**Lecturer:** During the negative pulse, positive ions charge a redeposited oxide patch at the edge of a hafnium target. Let $J$ be the net charging current density at the uncharged surface, secondary-electron emission included, and $E$ the field magnitude in the layer. My premises are:

- The layer is uniform, with thickness $d$ much smaller than its width, and $E=0$ at pulse start.
- Sheath displacement is omitted, and the conductivity $\sigma$ is ohmic.
- The charging current falls linearly, reaching zero when the layer voltage $Ed$ equals $V$.

With $\varepsilon=\varepsilon_0\varepsilon_r$,
$$\varepsilon\frac{dE}{dt}=J\left(1-\frac{Ed}{V}\right)-\sigma E .$$

**Student:** Charge per area fixes the field. Why should thickness matter?

**Lecturer:** With constant current and no leakage, it doesn't. Then $t,\varepsilon,J$ and the breakdown field $E_b$ form one dimensionless group, $tJ/(\varepsilon E_b)$, and integration sets it to 1:
$$t_0=\varepsilon E_b/J .$$
But at equal field a thicker layer holds more voltage, which reduces the current. Adding $\sigma,d,V$ gives seven quantities in four independent dimensions, hence three groups: $t/t_0$, $a=\sigma E_b/J$ and $b=E_bd/V$. With $x=E/E_b$ and $p=a+b$,
$$\frac{t}{t_0}=\int_0^1\frac{dx}{1-px}=-\frac{\ln(1-p)}{p}\equiv f(p),\quad 0<p<1 .$$

**Student:** And if $p$ reaches 1?

**Lecturer:** The field tends to $E_\infty=E_b/p=J/(\sigma+Jd/V)$, so for $p\ge1$ breakdown is never reached. Expansion gives

- $p\to0$: $f=1+p/2+\dots$
- $u=1-p\to0^+$: $f=(1+u+\dots)\ln(1/u)$.

Varying one parameter at a time, with $f'(p)=\dfrac{1}{p(1-p)}+\dfrac{\ln(1-p)}{p^2}$ and each crossover positive:

| Parameter | Breakdown side | Crossover $p=1$ | Far side |
|---|---|---|---|
| $E_b$ | $\to0$: $t\approx t_0(1+p/2)$ | $J/(\sigma+Jd/V)$ | $E_\infty$ unchanged |
| $J$ | $\to\infty$: $t\approx t_0[f(b)+af'(b)]$ | $\sigma E_b/(1-b)$ | $\to0$: $E_\infty\approx\frac{J}{\sigma}(1-\frac{Jd}{\sigma V})$ |
| $\sigma$ | $\to0$: as for large $J$ | $(1-b)J/E_b$ | $\to\infty$: as for small $J$ |
| $d$ | $\to0$: $t\approx t_0[f(a)+bf'(a)]$ | $(1-a)V/E_b$ | $\to\infty$: $E_\infty\approx\frac{V}{d}(1-\frac{\sigma V}{Jd})$ |
| $V$ | $\to\infty$: as for small $d$ | $E_bd/(1-a)$ | $\to0$: as for large $d$ |

Since $\varepsilon_r$ enters neither $a$ nor $b$, $t\propto\varepsilon_r$ whenever $p<1$.

**Student:** Numbers, please.

**Lecturer:** Take a model oxide patch with given $J=$ 10 A/m² and $d=$ 200 nm, and assumed $\varepsilon_r=$ 20, $E_b=$ 0.2 V/nm, $\sigma=$ 5 × 10⁻⁹ A/(V m) and $V=$ 300 V. Then $a=$ 0.100, $b=$ 0.133, $t_0=$ 3.54 ms and $t=$ 4.03 ms. Breakdown disappears above $d=$ 1350 nm or, at the original thickness, below $J=$ 1.15 A/m². The two corrections are equal, $a=b$, at $d=\sigma V/J=$ 150 nm.

At equal field a thicker layer holds more voltage, which reduces the current: the plot shows what this does to the breakdown time $t$ as $d$ varies, with $J=$ 10 A/m², $\varepsilon_r=$ 20, $E_b=$ 0.2 V/nm, $\sigma=$ 5 × 10⁻⁹ A/(V m) and $V=$ 300 V held fixed. The constant-current time $t_0$ stays level, while $t$ lies slightly above it for thin layers and climbs ever more steeply as $d$ approaches the limit of 1350 nm.

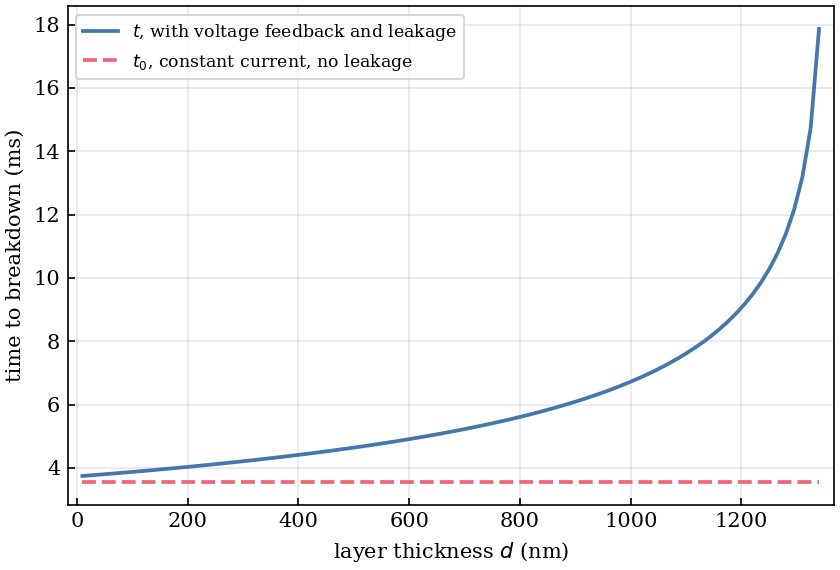

**Student:** So that $t$ is my longest safe pulse?

**Lecturer:** For this patch, it is the upper bound. For the target, take the smallest $t$ over all patches. In
$$t=\varepsilon\int_0^{E_b}\frac{dE}{J(1-Ed/V)-\sigma E}$$
the integrand falls as $J$ rises, so an otherwise identical patch at higher current breaks down sooner. At an assumed 200 A/m² it lasts 0.191 ms. The negative pulse must end before that. This limit assumes that the reverse pulse has restored $E=0$; a residual field of the same sign removes part of the integral and shortens the time.